Stop-layer loss from nonuniformity and end-point timing error

A film clears at different times in different places if the ratio of its thickness to its etch rate varies across the wafer. If the etch runs until the last place has cleared, the stop layer is etched in the meantime wherever the film cleared earlier. Any further time allowed for the uncertainty of the end point is spent etching the stop layer everywhere. The sum of these two losses has an upper bound set by the film thickness, the etch rate, their two spreads, the selectivity and the timing allowance.

1. Premises and conventions

P1. Geometry. A planar film lies on a stop layer of thickness d. Etching proceeds normal to the wafer. It starts everywhere at time t = 0 and ends everywhere at t = T. A "point" is a point of the closed, bounded area that is open to the etch. The local initial film thickness H and the local film etch rate r vary continuously over this area, and the removed depth is treated as a continuous quantity.

P2. Ranges. At every point

H₋ ≤ H ≤ H₊, with H₋ = h(1 − u) and H₊ = h(1 + u),

r₋ ≤ r ≤ r₊, with r₋ = R(1 − v) and r₊ = R(1 + v).

Here h > 0 and R > 0 are the midpoints of the two ranges, and 0 ≤ u < 1 and 0 ≤ v < 1. The spreads u and v are fractional half-ranges, so that u = (H₊ − H₋)/(H₊ + H₋), and likewise for v. They are hard limits, not standard deviations. No relation between the thickness map and the rate map is assumed.

P3. Constant rates. The rate r at a point does not change with time. In particular there is no delay at the start, and the rate at one point is unaffected by the clearing of other points.

P4. Selectivity. The stop layer at a point is untouched while film covers it. From the moment it is uncovered it is etched at the constant rate r/S. The selectivity S > 0 is the ratio of film rate to stop-layer rate, both measured as thickness per unit time, and it has the same value at every point.

P5. Stopping rule. Let t_last be the time at which the last point clears. The etch ends at

T = t_last + τ, with 0 ≤ τ ≤ t_e.

The lower limit on τ ensures that no film is left. The upper limit t_e is the timing allowance: the longest time for which the etch may continue after the last point has cleared.

P6. No breakthrough. The stop layer is thick enough that it is not etched through at any point before T. Section 4 turns this premise into a condition on d.

The loss L at a point is the thickness of stop layer removed there by the time T.

2. Clearing times

By P3 the film remaining at a point at time t is H − rt. It reaches zero at the local clearing time

t_c = H/r.  (1)

This quotient rises with H and falls with r, because both are positive. By P2 it therefore lies between the value for the thinnest film at the highest rate and the value for the thickest film at the lowest rate:

t_min = H₋/r₊ = (h/R)(1 − u)/(1 + v),  (2)

t_max = H₊/r₋ = (h/R)(1 + u)/(1 − v).  (3)

A point with H₋ and r₊ is called the fastest point, and a point with H₊ and r₋ the slowest point. A given wafer need not contain either of them. Its first and last clearing times, t_first and t_last, obey

t_min ≤ t_first ≤ t_last ≤ t_max.  (4)

The width of this window is the clearing spread Δt = t_max − t_min. Over the common denominator (1 − v)(1 + v) = 1 − v², the difference of (3) and (2) is

Δt = (h/R)[(1 + u)(1 + v) − (1 − u)(1 − v)]/(1 − v²).

The first product in the bracket is 1 + u + v + uv and the second is 1 − u − v + uv. On subtraction the terms 1 and uv cancel:

(1 + u)(1 + v) − (1 − u)(1 − v) = 2(u + v).  (5)

The clearing spread is then

Δt = 2(h/R)(u + v)/(1 − v²).  (6)

3. Loss at one point

By P5 every point has cleared by the time T, so T ≥ t_c everywhere. By P4 and P6 the stop layer at a point is etched at the rate r/S throughout the interval from t_c to T. Integrating this constant rate over the interval gives

L = (r/S)(T − t_c).

Equation (1) gives r t_c = H, and therefore

L = (rT − H)/S.  (7)

The product rT is the depth of film that the etch could remove at this point in the whole time T. Of that depth, H is used up on the film that is present. The surplus rT − H falls on the stop layer, where it is reduced by the factor S.

Equation (7) is linear in both local quantities. At a given T the loss rises with the local rate and falls with the local thickness. A high local rate acts in two ways: it uncovers the stop layer earlier, and it then etches the stop layer faster. Both are contained in the single term rT.

4. The upper bound

Three inequalities bound the right side of (7).

First, P5 and (4) limit the total time: T = t_last + τ ≤ t_max + t_e.

Second, r ≤ r₊ by P2. Since r and T are positive, the two inequalities may be multiplied: rT ≤ r₊(t_max + t_e).

Third, H ≥ H₋ by P2, so that −H ≤ −H₋.

Adding the last two inequalities and dividing by the positive number S gives, at every point,

L ≤ L_max = [r₊(t_max + t_e) − H₋]/S.  (8)

Now insert r₊ = R(1 + v), H₋ = h(1 − u) and t_max from (3). In the product r₊t_max the nominal rate cancels:

r₊t_max = h(1 + u)(1 + v)/(1 − v).

The bound becomes

L_max = (h/S)[(1 + u)(1 + v)/(1 − v) − (1 − u)] + R(1 + v)t_e/S.  (9)

This is the loss at the fastest point when the etch runs until the slowest point clears and then continues for the full allowance t_e. No expansion in u or v was made, so (9) holds over the whole range stated in P2.

The bound also settles P6. Up to the first moment at which the stop layer is etched through anywhere, the loss at every point grows as in Section 3 and cannot exceed L_max. A breakthrough requires a loss equal to d. Hence the condition

d > L_max  (10)

is sufficient to exclude breakthrough.

The uniform selectivity of P4 can be relaxed. If the selectivity differs from point to point, (7) holds with the local value in the denominator. The numerator rT − H is not negative, so replacing the local value by a lower limit can do nothing but raise the quotient or leave it unchanged. The bound (9) thus remains valid with S read as the lowest selectivity on the wafer.

5. The two parts of the loss

Put the bracket in (9) over the denominator 1 − v. Its numerator is the left side of (5), so the bracket equals 2(u + v)/(1 − v). The bound splits into a nonuniformity part L_n and a timing part L_t:

L_max = L_n + L_t,

L_n = 2h(u + v)/[S(1 − v)],  L_t = R(1 + v)t_e/S.  (11)

The factor 2 arises because u and v are half-ranges, while the fastest and slowest points lie at opposite ends of the full ranges.

The part L_n is proportional to the film thickness and does not contain R. A higher nominal rate shortens the clearing spread and raises the stop-layer rate by the same factor, and the two changes cancel. The part L_t is proportional to R and does not contain h. Slowing the etch at fixed S, u, v and t_e therefore reduces the timing part and leaves the nonuniformity part as it was.

Multiplying (6) by r₊/S = R(1 + v)/S reproduces L_n, because (1 + v)/(1 − v²) = 1/(1 − v). So the bound can also be written as one rate times one time:

L_max = (r₊/S)(Δt + t_e).  (12)

The first factor is the highest stop-layer rate, and the second is the longest time for which a point can be uncovered. For Δt > 0 the two parts stand in the ratio L_t/L_n = t_e/Δt. The timing part is the larger one when the allowance exceeds the clearing spread.

Dropping the factors 1/(1 − v) and 1 + v from (11) gives a shorter estimate:

L₁ = [2h(u + v) + R t_e]/S = (1 − v)L_n + L_t/(1 + v).  (13)

Subtracting this from L_n + L_t gives

L_max − L₁ = vL_n + vL_t/(1 + v).  (14)

The right side lies between 0 and vL_max. The estimate L₁ thus falls short of the bound by at most the fraction v of the bound.

6. When the bound is reached

Subtract (7) from (8), and add and subtract r₊T. The result is

S(L_max − L) = r₊(t_max + t_e − T) + (r₊ − r)T + (H − H₋).  (15)

None of the three terms on the right is negative, so L equals L_max when all three vanish and is smaller otherwise. The first vanishes when the wafer contains a slowest point and the full allowance is used. The second and third vanish together at a fastest point.

Two pairs of maps with the same u and v show the effect of the relation between thickness and rate. Let ξ be a position coordinate that runs from −1 to +1 across the wafer, let the thickness be H = h(1 + uξ), and take τ = t_e.

Opposed maps. Let r = R(1 − vξ), so that the etch is slow where the film is thick. The point ξ = +1 is a slowest point and the point ξ = −1 is a fastest point. All three terms in (15) vanish at ξ = −1, and the loss there equals L_max. These maps satisfy the premises, so no smaller bound can be derived from the premises.

Aligned maps. Let r = R(1 + vξ), so that the etch is fast where the film is thick, and take v ≥ u. By (1),

t_c = (h/R)(1 + uξ)/(1 + vξ),  dt_c/dξ = (h/R)(u − v)/(1 + vξ)².

The derivative is not positive, so the last clearing time is that at ξ = −1, and

T = (h/R)(1 − u)/(1 − v) + t_e.

By (7) the loss is linear in ξ, with

S dL/dξ = RvT − hu = h(v − u)/(1 − v) + Rv t_e.

This slope is not negative, so the loss is greatest at ξ = +1, where SL = R(1 + v)T − h(1 + u). Inserting T and using (1 + v)(1 − u) − (1 + u)(1 − v) = 2(v − u) gives

L_aligned = 2h(v − u)/[S(1 − v)] + R(1 + v)t_e/S.  (16)

Compared with (11), the sum of the spreads has become their difference and the timing part is unchanged. For u = v the aligned wafer clears everywhere at once, and the nonuniformity part vanishes.

7. From end-point error to timing allowance

Suppose that the end-point system reports the end point at the time t_last + δ. The error δ includes any delay in processing the signal and in ending the etch. Take it to lie in the range

−a ≤ δ ≤ b, with a ≥ 0 and b ≥ 0,

so that the report comes at most a early and at most b late. The recipe adds a fixed overetch time t_o after the report. Then τ = δ + t_o, which lies between t_o − a and t_o + b.

P5 requires τ ≥ 0 even for the earliest report, so t_o ≥ a. With the shortest admissible overetch, t_o = a, the latest report gives τ = a + b. The allowance is therefore

t_e = a + b.  (17)

It is the full width of the error window. An early report has to be covered by overetch on every wafer, and a wafer with a late report receives that overetch on top of the delay. A symmetric error of ±a thus costs an allowance of 2a.

The clearing spread can itself enter a. Take a model signal proportional to the volume of film removed per unit time, which is the integral of r over the area still covered. By P3 this signal is constant before t_first. It cannot rise as the covered area shrinks, and it is zero after t_last. A threshold set between zero and the initial level is therefore crossed at some time from t_first to t_last, and by (4) the crossing precedes t_last by at most Δt.

If nothing more is known about the time of crossing, clearing is guaranteed by taking a = Δt. With a further delay between 0 and b, (17) gives t_e = Δt + b, and (12) gives

L_max = (r₊/S)(2Δt + b) = 2L_n + r₊b/S.  (18)

With such a threshold the nonuniformity part enters the bound twice: once through the real spread of clearing times, and once through the uncertainty about where in that spread the report falls.

8. Meeting a loss budget

Let L_b be the largest acceptable loss, with 0 < L_b < d. The budget is met for all maps allowed by P2 when L_max ≤ L_b. Solving this inequality for S with (11) gives the required selectivity:

S ≥ S_min = [2h(u + v)/(1 − v) + R(1 + v)t_e]/L_b.  (19)

Solving it for t_e with (12) gives the largest allowance at a given selectivity:

t_e ≤ t_lim = S L_b/r₊ − Δt.  (20)

If t_lim is negative, L_n by itself exceeds the budget. No improvement in timing can then bring the bound within it, and S must rise or h, u or v must fall.

The sensitivities of the bound follow by differentiating (11). The derivative of (u + v)/(1 − v) with respect to v is (1 + u)/(1 − v)², so

∂L_max/∂u = 2h/[S(1 − v)],

∂L_max/∂v = 2h(1 + u)/[S(1 − v)²] + R t_e/S,

∂L_max/∂t_e = R(1 + v)/S.  (21)

Since (1 + u)/(1 − v) ≥ 1, the bound is at least as sensitive to the rate spread as to the thickness spread.

9. End-point control against a fixed etch time

Let the nominal rate now differ from wafer to wafer, anywhere from R(1 − w) to R(1 + w) with 0 ≤ w < 1. The quantities h, u, v, S and t_e stay the same for all wafers, and r₊ and t_max keep their values for the rate R.

Under end-point control, (11) applies to each wafer with its own nominal rate. The part L_n is unchanged and L_t is greatest on the fastest wafer, so the bound for the whole set is

L_ep = L_n + (1 + w)r₊t_e/S.

An etch of fixed duration, taken to have no timing error, must clear the slowest point of the slowest wafer. Its shortest safe duration is t_max/(1 − w). Equation (7) at the fastest point of the fastest wafer then gives

L_fix = [r₊t_max(1 + w)/(1 − w) − H₋]/S.

Use L_n = (r₊t_max − H₋)/S, which is (8) at t_e = 0, together with (1 + w)/(1 − w) − 1 = 2w/(1 − w). The difference of the two bounds is

L_fix − L_ep = (r₊/S)[2w t_max/(1 − w) − (1 + w)t_e].  (22)

End-point control has the lower bound when the square bracket is positive, that is, when t_e(1 − w²) < 2w t_max. For t_e > 0 the two bounds are equal at the positive root of t_e w² + 2 t_max w − t_e = 0:

w₀ = t_e/[t_max + √(t_max² + t_e²)].  (23)

For a wafer-to-wafer spread above w₀, the loss avoided by following the rate of each wafer outweighs the cost of the timing allowance.

10. Numerical illustration

Take polysilicon of thickness h = 150 nm on a gate oxide, with u = 0.02, v = 0.03, S = 100, R = 200 nm/min and t_e = 2 s. Assume in addition an oxide thickness d = 2 nm and a loss budget L_b = 0.3 nm. The results are those of the model defined by P1 to P6 with these parameters.

The film thickness ranges from 147 to 153 nm and the rate from 194 to 206 nm/min. The nominal clearing time is h/R = 45.0 s. Equations (2), (3) and (6) give

t_min = 42.82 s,  t_max = 47.32 s,  Δt = 4.50 s.

The etch ends no later than t_max + t_e = 49.32 s. At the fastest point the oxide is then uncovered for at most Δt + t_e = 6.50 s and is etched at r₊/S = 0.0343 nm/s. From (11),

L_n = 0.1546 nm,  L_t = 0.0687 nm,

L_max = 0.2233 nm.

Equation (8) gives the same value in terms of depths. In the longest etch time the fastest point could lose 169.33 nm of film, but it carries 147 nm. The surplus of 22.33 nm, divided by S, is L_max.

Nonuniformity is the larger part, at 69 % of the total. The short estimate (13) is 0.2167 nm, which is low by 2.97 %. Opposed maps reach the full bound, while aligned maps with the same spreads lose at most 0.0996 nm by (16). By (23), end-point control has a lower bound than a fixed etch time once the wafer-to-wafer rate spread exceeds ±2.1 %.

By (17) the allowance covers a symmetric end-point error of ±1.0 s with a programmed overetch of 1.0 s. The allowance is shorter than Δt, so a threshold known merely to fall somewhere within the clearing interval does not guarantee it. For such a threshold, even with b = 0, (18) raises the bound to 0.309 nm, which is above the budget.

With the stated allowance the budget is met. Equation (19) requires a selectivity of at least 74.4, and at S = 100 equation (20) permits an allowance of up to 4.23 s. Condition (10) is satisfied as well: the gate oxide loses at most 0.223 nm, or 11 % of its assumed thickness, and at least 1.777 nm remains at every point.

The greatest stop-layer loss is plotted against the rate spread for v ≥ u, with h = 150 nm, u = 0.02, S = 100, R = 200 nm/min and t_e = 2 s held fixed. The timing part hardly changes, so it is the nonuniformity part that carries the bound past the budget of 0.3 nm, at v = 0.053, while the short estimate L₁ falls increasingly below the bound. Aligned maps lose only the timing part at v = u and stay within the budget up to a larger spread than opposed maps do.

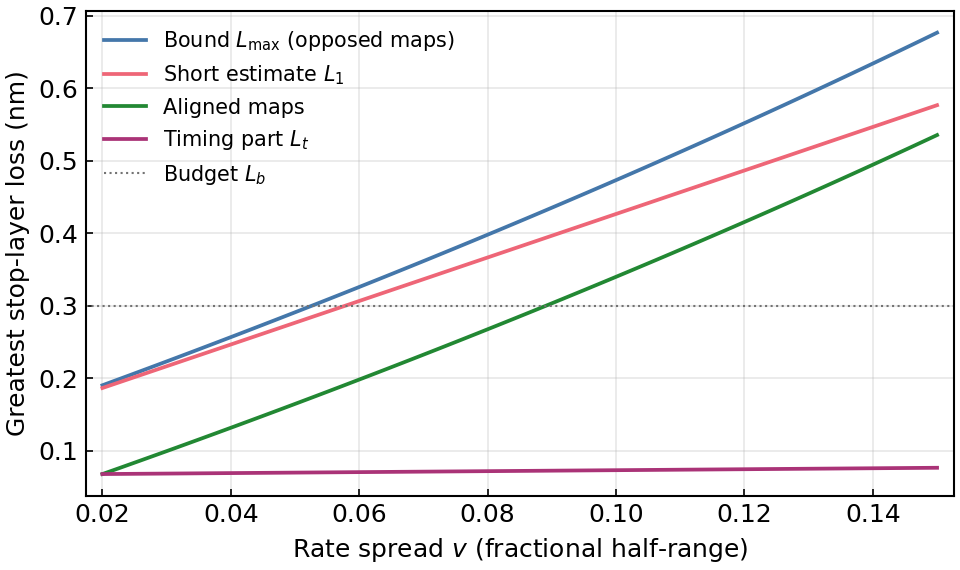

